Dear colleague,

If you push the chemical potential of a one-dimensional Mott insulator past the edge of its gap, the charge enters as dilute solitons that behave as free fermions. I derive here what follows for the doping, the charge velocity, the compressibility, the Drude weight and the Luttinger parameter, and then put numbers on a quarter-filled charge-ordered chain.

\section*{Premises and conventions}

Take a clean chain of lattice constant $a$ at zero temperature, in the limit of infinite length $L$. At the commensurate density it holds $1/n$ electrons per site, with $n$ a positive integer, so that $n=1$ is half filling and $n=2$ is quarter filling. The doping $\delta$ is the excess number of electrons per site, and $\rho=\delta/a$ is the mean excess density. I assume that spin and charge separate, and that the charge sector carries the dependence of the energy on density and flux.

The charge sector has two fields, $\phi$ and $\theta$, with
\begin{equation}
[\phi(x),\partial_{x'}\theta(x')]=i\pi\,\delta_{\rm D}(x-x'),\qquad
\hat\rho=-\frac{\sqrt2}{\pi}\,\partial_x\phi ,
\label{fields}
\end{equation}
where $\delta_{\rm D}$ is Dirac's function and $\hat\rho$ is the excess density operator. A Luttinger liquid with velocity $u$ and parameter $K$ has the Hamiltonian
\begin{equation}
H_0[u,K]=\frac{\hbar}{2\pi}\int dx\left[uK(\partial_x\theta)^2+\frac uK(\partial_x\phi)^2\right].
\label{H0}
\end{equation}
The Fermi wave number at commensuration is $k_F=\pi/(2na)$, and the density contains the harmonics $\cos[m(4k_Fx-\sqrt8\,\phi)]$ with integer $m$. Since $4nk_F=2\pi/a$, the harmonic $m=n$ is the first that does not oscillate from site to site. I keep it as the umklapp term and take the sine-Gordon model
\begin{equation}
H=H_0[u_0,K_0]-g\int dx\,\cos(\sqrt8\,n\phi)-\mu\int dx\,\hat\rho ,
\label{H}
\end{equation}
with $g>0$. Reversing the signs of $\phi$ and $\theta$ exchanges electrons and holes, so the chemical potential $\mu$ is measured from the centre of the gap and it suffices to treat $\delta>0$.

I also assume that a gapless state of this model is, at the lowest energies, a Luttinger liquid $H_0[u_\rho,K_\rho]$ with the density operator of \eqref{fields}. The renormalised $u_\rho$ and $K_\rho$ are the quantities to be found.

\section*{Two responses fix the Luttinger parameters}

Close the chain into a ring and apply a uniform vector potential $A$. It shifts the wave number of each electron, of charge $-e$, by $q=eA/\hbar$. Let $\varepsilon(\rho,q)$ be the energy per length, without the $\mu$ term, of the state that is lowest at $q=0$, followed continuously in $q$. At $q=0$ define
\begin{equation}
\mu=\frac{\partial\varepsilon}{\partial\rho},\qquad
\frac1\kappa=\frac{\partial^2\varepsilon}{\partial\rho^2},\qquad
D=\frac{\partial^2\varepsilon}{\partial q^2}.
\label{defs}
\end{equation}
I call $\kappa=\partial\rho/\partial\mu$ the compressibility and $D$ the Drude weight. The particle current is $\hbar^{-1}\partial\varepsilon/\partial q=Dq/\hbar$ and the electric field is $-\dot A$, so the electric current grows at a rate $e^2D/\hbar^2$ times the field. You therefore find $D$ in the conductivity as the pole $\sigma(\omega)=(e^2D/\hbar^2)\,i/(\omega+i0)$.

In the Luttinger liquid, the commutator \eqref{fields} gives $\dot\phi=u_\rho K_\rho\,\partial_x\theta$. The continuity equation then gives the particle current $j=(\sqrt2/\pi)u_\rho K_\rho\,\partial_x\theta$. The vector potential enters by the minimal substitution $\partial_x\theta\to\partial_x\theta+\sqrt2\,q$, whose factor is fixed by the required first-order coupling $\hbar q\int j\,dx$. A uniform change $\rho'$ of the density is a slope $\partial_x\phi=-\pi\rho'/\sqrt2$. Inserting both in \eqref{H0} gives the second-order change of the energy per length,
\begin{equation}
\varepsilon^{(2)}=\frac{\pi\hbar u_\rho}{4K_\rho}\,\rho'^2+\frac{\hbar u_\rho K_\rho}{\pi}\,q^2 .
\end{equation}
Hence $\kappa=2K_\rho/(\pi\hbar u_\rho)$ and $D=2\hbar u_\rho K_\rho/\pi$, or
\begin{equation}
K_\rho=\frac\pi2\sqrt{\kappa D},\qquad u_\rho=\frac1\hbar\sqrt{\frac D\kappa}.
\label{invert}
\end{equation}
The problem is thus reduced to finding $\varepsilon(\rho,q)$.

\section*{The transition at fixed density}

First keep $\delta=0$ and vary the interaction. In the ground state of $H_0[u,K]$ each Fourier mode of $\phi$ is a harmonic oscillator with $\langle|\phi_k|^2\rangle=\pi K/(2|k|)$. With a short-distance cutoff $\alpha$,
\begin{equation}
\langle[\phi(x)-\phi(0)]^2\rangle
=K\int_0^\infty\frac{dk}{k}\,e^{-\alpha k}(1-\cos kx)
=\frac K2\ln\left(1+\frac{x^2}{\alpha^2}\right).
\end{equation}
The field is Gaussian, so for real $\beta$ and $|x|\gg\alpha$
\begin{equation}
\langle e^{i\beta\phi(x)}e^{-i\beta\phi(0)}\rangle
=e^{-\beta^2\langle[\phi(x)-\phi(0)]^2\rangle/2}\propto|x|^{-\beta^2K/2}.
\label{corr}
\end{equation}
The operator $e^{i\beta\phi}$ therefore has scaling dimension $\beta^2K/4$, and the umklapp term, with $\beta=\sqrt8\,n$, has dimension $2n^2K$. For a small dimensionless coupling $y\propto g$, the Kosterlitz--Thouless equations for the change with the logarithm $l$ of the cutoff length are
\begin{equation}
\frac{dy}{dl}=(2-2n^2K)\,y,\qquad \frac{dK}{dl}=-Cy^2,
\end{equation}
with $C>0$. A flow that ends at $y=0$ describes a metal and must end at $K\ge1/n^2$. Once $K$ falls below $1/n^2$, the coupling grows and pins $\phi$ in a minimum of the cosine, which is the Mott insulator. The flow that separates the two cases ends at
\begin{equation}
K_\rho^{\rm KT}=\frac1{n^2}.
\label{KT}
\end{equation}

\section*{Solitons and the gap edge}

From now on the parameters lie on the insulating side. Adjacent minima of the cosine are $2\pi/(\sqrt8\,n)$ apart. A soliton is a downward step of $\phi$ from one minimum to the next, and by \eqref{fields} it carries the electron number
\begin{equation}
\int dx\,\hat\rho=\frac{\sqrt2}{\pi}\,\frac{2\pi}{\sqrt8\,n}=\frac1n .
\end{equation}
This has two consequences. The density of solitons is $\rho_s=n\rho=n\delta/a$, and the vector potential shifts the wave number of a soliton by $q/n$.

At $\mu=0$ the continuum model \eqref{H} is Lorentz invariant, with $u_0$ as the limiting velocity. A soliton of rest energy $\Delta$ therefore has the energy
\begin{equation}
E(k)=\sqrt{\Delta^2+\hbar^2u_0^2k^2}=\Delta+\frac{\hbar^2k^2}{2M}+O(k^4),\qquad M=\frac{\Delta}{u_0^2}.
\label{disp}
\end{equation}
Here $\Delta$ includes all quantum corrections; we shall not need its dependence on $g$ and $K_0$. I assume that solitons do not bind to one another. Adding one at rest changes $H$ by $\Delta-\mu/n$, so the density stays commensurate until $\mu$ reaches
\begin{equation}
\mu_c=n\Delta .
\end{equation}

At one coupling the statistics of the solitons can be read off directly. The rescaling $\tilde\phi=\sqrt2\,n\phi$, $\tilde\theta=\theta/(\sqrt2\,n)$ preserves the commutator, turns $H_0[u_0,K_0]$ into $H_0[u_0,2n^2K_0]$, and turns the cosine into $\cos2\tilde\phi$. By the bosonisation identity, $H_0[u_0,1]$ is a free spinless Dirac fermion and $\cos2\tilde\phi$ is its mass term. At $K_0=1/(2n^2)$, the Luther--Emery point, the solitons are thus free fermions with the spectrum \eqref{disp}. At other couplings they interact, and we must find what the interaction does at low density.

\section*{Dilute solitons are hard-core fermions}

Three further premises define the dilute regime. First, the occupied wave numbers obey $\hbar|k|\ll Mu_0$, so that I use the quadratic form of \eqref{disp}, and the gapped antisolitons and neutral modes stay unexcited. Second, solitons interact through a pair potential that I set to zero beyond a range $r$, with $\rho_sr\ll1$, and their collisions are treated as independent two-body events. Third, the zero-energy wave function of two solitons, which is linear in their separation $x$ for $x>r$, is not constant there. It can then be written $\psi\propto x-b$ with a finite scattering length $b$ of either sign, and I require $\rho_s|b|\ll1$.

At a small relative wave number $k$, the solution for $x>r$ is $\psi=\sin(kx+\eta)$, with a phase shift $\eta$. Inside the range, the Schr\"odinger equation depends on $k$ through the energy, which is proportional to $k^2$. The ratio $\psi/\psi'$ at $x=r$ therefore differs from its zero-energy value at order $k^2$:
\begin{equation}
\frac{\tan(kr+\eta)}{k}=r-b+O(k^2),\qquad\text{so that}\qquad \eta=-kb+O(k^3).
\end{equation}
To this order $\psi=\sin k(x-b)$. At $x=r$ it is smaller than its amplitude at large distance by the factor $k|r-b|$, so slow solitons exclude one another whatever the strength of the potential. The whole interaction is replaced by a node of the free wave function, continued if necessary, at the separation $b$. For $b=0$ this is the node required by the Pauli principle, and for $b>0$ it is that of hard rods of length $b$.

Now put $N$ solitons on the ring in a fixed cyclic order. Their statistics determine how the wave function continues to other orders and do not affect the bulk energy. At zero total momentum the wave function depends on the $N$ distances between neighbours, which add up to $L$, and it vanishes when one of them equals $b$. Subtract $b$ from each distance. This constant shift leaves the kinetic energy operator unchanged and moves the nodes to zero distance, so the problem becomes that of $N$ free fermions on a ring of length $L-Nb$.

For odd $N$ the occupied wave numbers are $2\pi m/(L-Nb)$ with $|m|\le(N-1)/2$. Since $\sum m^2=N(N^2-1)/12$, the ground-state energy is
\begin{equation}
E_N=N\Delta+\frac{\pi^2\hbar^2N(N^2-1)}{6M(L-Nb)^2}.
\end{equation}
The vector potential adds $\hbar q/n$ to each momentum. This adds $\hbar qP/(nM)+N\hbar^2q^2/(2Mn^2)$ to the Hamiltonian, where $P$ is the total momentum. The pair potential conserves $P$, which is zero in our state, so the first term drops out. Dividing by $L$ and letting $L\to\infty$ at fixed $\rho_s=N/L$, we obtain
\begin{equation}
\varepsilon=\Delta\rho_s+\frac{\pi^2\hbar^2\rho_s^3}{6M(1-b\rho_s)^2}+\frac{\hbar^2\rho_s\,q^2}{2Mn^2}.
\label{eps}
\end{equation}

\section*{The laws at the edge}

Apply the definitions \eqref{defs} to \eqref{eps}, using $\partial/\partial\rho=n\,\partial/\partial\rho_s$. The first derivative gives
\begin{equation}
\mu-\mu_c=\frac{n\pi^2\hbar^2\rho_s^2\,(3-b\rho_s)}{6M(1-b\rho_s)^3},
\end{equation}
and the second derivatives give
\begin{equation}
\kappa=\frac{M(1-b\rho_s)^4}{n^2\pi^2\hbar^2\rho_s},\qquad D=\frac{\hbar^2\rho_s}{Mn^2}.
\label{rodkD}
\end{equation}
Inserting these in \eqref{invert} yields
\begin{equation}
u_\rho=\frac{\pi\hbar\rho_s}{M(1-b\rho_s)^2},\qquad K_\rho=\frac{(1-b\rho_s)^2}{2n^2}.
\label{roduK}
\end{equation}
The interaction appears through the product $b\rho_s=nb\delta/a$, which vanishes at the edge. To leading order in $\delta$ we therefore have
\begin{equation}
\delta=\frac{a}{\pi\hbar}\sqrt{\frac{2M(\mu-\mu_c)}{n^3}},
\label{sqrtlaw}
\end{equation}
\begin{equation}
u_\rho=\frac{\pi\hbar n}{Ma}\,\delta,\qquad
\kappa=\frac{Ma}{\pi^2\hbar^2n^3}\,\frac1\delta,\qquad
D=\frac{\hbar^2}{Mna}\,\delta .
\label{laws}
\end{equation}
The velocity is the Fermi velocity of the solitons, whose Fermi wave number is $\pi\rho_s$. The compressibility is zero inside the gap and diverges as the edge is approached from the metal. The Drude weight counts the doped carriers and vanishes with them.

In the product $\kappa D$ both the mass and the doping cancel, and
\begin{equation}
\lim_{\delta\to0}K_\rho=\frac1{2n^2}=\frac12K_\rho^{\rm KT}.
\label{main}
\end{equation}
This limit contains none of $\Delta$, $M$ and $b$. Under the stated premises it is therefore independent of $u_0$, $K_0$ and $g$, and is fixed by the soliton charge alone. The factor of one half has a simple reading in terms of the dimension $2n^2K_\rho$ of the umklapp operator. At the Kosterlitz--Thouless point that dimension is $2$, the marginal value; at the doped edge it is $1$, the value for the mass term of free fermions.

The critical exponents follow as well. The length that diverges at the edge is the soliton spacing $\xi=1/\rho_s$, and \eqref{sqrtlaw} gives $\xi\propto(\mu-\mu_c)^{-\nu}$ with $\nu=1/2$. The energy that vanishes is the soliton Fermi energy $\pi^2\hbar^2/(2M\xi^2)\propto\xi^{-z}$, so $z=2$.

At quarter filling, $K_\rho$ tends to $1/8$ on doping, against $1/4$ at the interaction-driven transition. The charge order is then the harmonic $4k_F=\pi/a$, which has $\beta=\sqrt8$. By \eqref{corr}, its correlations in the metal decay at long distance with the power $4K_\rho$, which tends to $1/2$ at the doped edge and to $1$ at the Kosterlitz--Thouless point.

\section*{A quarter-filled charge-ordered chain}

You can recover the edge laws for $n=2$ in a lattice model that is solvable without bosonisation. Take the extended Hubbard chain
\begin{equation}
H_{\rm lat}=-t\sum_{j,\sigma}\left(c^\dagger_{j+1,\sigma}c_{j\sigma}+{\rm h.c.}\right)
+U\sum_j\hat n_{j\uparrow}\hat n_{j\downarrow}+V\sum_j\hat n_j\hat n_{j+1},
\end{equation}
where $c_{j\sigma}$ removes an electron of spin $\sigma$ from site $j$, $\hat n_{j\sigma}=c^\dagger_{j\sigma}c_{j\sigma}$ and $\hat n_j=\hat n_{j\uparrow}+\hat n_{j\downarrow}$. Let $t>0$ and $U,V\to\infty$, which forbids two electrons on the same site or on adjacent sites. Electrons cannot pass one another, so the sequence of their spins is frozen. I take a spin state that is invariant under cyclic shifts, and the electrons then move as spinless fermions.

At quarter filling every second site is occupied, in the pattern $\cdots{\bullet}{\circ}{\bullet}{\circ}{\bullet}{\circ}\cdots$ of occupied ($\bullet$) and empty ($\circ$) sites, and no hop is allowed. This is the charge-ordered insulator with $n=2$. I dope it with holes, so that the number of electrons per site is $f=1/2-\delta$. From here on $\delta>0$ counts holes, $\mu$ is measured from the site energy of $H_{\rm lat}$, and $\mu_c-\mu$ replaces $\mu-\mu_c$ in \eqref{sqrtlaw}.

A soliton is a bond between two empty sites. Removing one electron turns ${\bullet}{\circ}{\bullet}{\circ}{\bullet}$ into ${\bullet}{\circ}{\circ}{\circ}{\bullet}$ and makes two such bonds, so each carries half a hole. When a neighbouring electron hops, the soliton moves by $2a$, which gives it the band $-2t\cos2ka$. The band minimum $-2t$ takes the place of $\Delta$, so that removing an electron costs $-4t$ and the edge lies at $\mu_c=4t$. The curvature of the band gives the mass. Successive solitons can be $a,3a,5a,\ldots$ apart, and the missing hop from separation $a$ to $-a$ amounts to a node at $-a$. Thus
\begin{equation}
M=\frac{\hbar^2}{8ta^2},\qquad b=-a .
\label{Mb}
\end{equation}

Now solve the same chain directly, with an odd number $N_e$ of electrons on $S$ sites. Each electron has an empty site on its right. At zero total momentum, deleting these sites leaves $N_e$ free fermions on $S-N_e$ sites, each hop still carrying the phase $qa$. Summing over $|m|\le(N_e-1)/2$ gives
\begin{equation}
E=-2t\sum_m\cos\left(\frac{2\pi m}{S-N_e}+qa\right)
=-2t\cos(qa)\,\frac{\sin[\pi N_e/(S-N_e)]}{\sin[\pi/(S-N_e)]}.
\end{equation}
For $S\to\infty$ at fixed $f=N_e/S$, the energy per length is
\begin{equation}
\varepsilon=-\frac{2t}{\pi a}(1-f)\sin k_0\,\cos qa,\qquad k_0=\frac{\pi f}{1-f}.
\end{equation}
Since the electron density is $f/a$ and $dk_0/df=\pi/(1-f)^2$, the definitions \eqref{defs} give
\begin{equation}
\mu=\frac{2t}{\pi}\sin k_0-\frac{2t\cos k_0}{1-f},\quad
\frac1\kappa=\frac{2\pi ta\sin k_0}{(1-f)^3},\quad
D=\frac{2ta}{\pi}(1-f)\sin k_0 .
\end{equation}
Write $p=\pi-k_0=4\pi\delta/(1+2\delta)$ and $1-f=(1+2\delta)/2$. At $\delta=0$ the first expression gives $\mu_c=4t$, as the soliton band did. With \eqref{invert} we find
\begin{equation}
\begin{aligned}
\mu_c-\mu&=4t-\frac{2t}{\pi}\sin p-\frac{4t\cos p}{1+2\delta},\\
\kappa&=\frac{(1+2\delta)^3}{16\pi ta\sin p},\qquad D=\frac{ta}{\pi}(1+2\delta)\sin p,\\
u_\rho&=\frac{4ta\sin p}{\hbar(1+2\delta)},\qquad K_\rho=\frac{(1+2\delta)^2}{8}.
\end{aligned}
\label{lattice}
\end{equation}
This $K_\rho$ coincides with \eqref{roduK} for $n=2$, $b=-a$ and $\rho_s=2\delta/a$. Replacing $\sin p$ by $p$ turns $\kappa$, $D$ and $u_\rho$ into \eqref{rodkD} and \eqref{roduK} with the parameters \eqref{Mb}. Expanding the first line gives $\mu_c-\mu=32\pi^2t\delta^2$ at leading order, which is \eqref{sqrtlaw}.

\section*{Numbers for this chain}

For the model I assume a hopping $t=0.2$ eV and a lattice constant $a=0.4$ nm. The soliton mass \eqref{Mb} is then 0.298 electron masses. The first three rows below follow from \eqref{lattice}; the last follows from the edge laws \eqref{sqrtlaw}, \eqref{laws} and \eqref{main} at the smallest doping.

\begin{center}
\begin{tabular}{lcccccc}
 & $\delta$ & $\mu_c-\mu$ & $u_\rho$ & $\kappa$ & $D$ & $K_\rho$\\
 & & (meV) & (km/s) & (eV$^{-1}$\,nm$^{-1}$) & (meV\,nm) & \\
\hline
lattice & 0.002 & 0.250 & 12.1 & 10.1 & 0.640 & 0.1260 \\
lattice & 0.008 & 3.87 & 47.3 & 2.64 & 2.56 & 0.1290 \\
lattice & 0.032 & 54.2 & 169 & 0.812 & 10.0 & 0.1415 \\
edge laws & 0.002 & 0.253 & 12.2 & 9.89 & 0.640 & 0.1250 \\
\end{tabular}
\end{center}

At the smallest doping, each edge law agrees with the lattice result within 2 per cent. If you fitted $\delta\propto(\mu_c-\mu)^\nu$ to the first two rows, you would obtain $\nu=0.506$, against the limit $1/2$. From the third row to the first, the compressibility rises by a factor of 12.4 and the Drude weight falls by a factor of 15.6. The combination $K_\rho=(\pi/2)\sqrt{\kappa D}$ meanwhile moves from 0.1415 to 0.1260, approaching $1/8$ from above.

The compressibility $ta\kappa$, the Drude weight $D/(ta)$ and the Luttinger parameter $K_\rho$, which in this dimensionless form do not depend on $t$ or $a$, are plotted against the hole doping on logarithmic axes, with the lattice results \eqref{lattice} beside the edge laws \eqref{laws} and \eqref{main} for $n=2$. As $\delta$ falls, you see the lattice curves join the straight lines $\kappa\propto1/\delta$ and $D\propto\delta$. The opposite slopes cancel in the product $\kappa D$, so $K_\rho$ levels off at $1/8$.

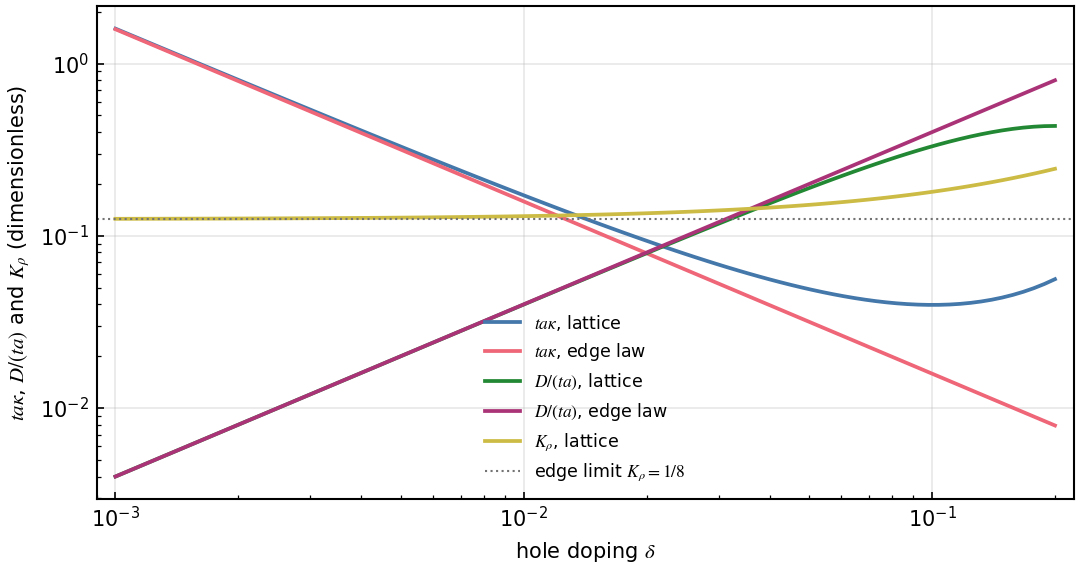

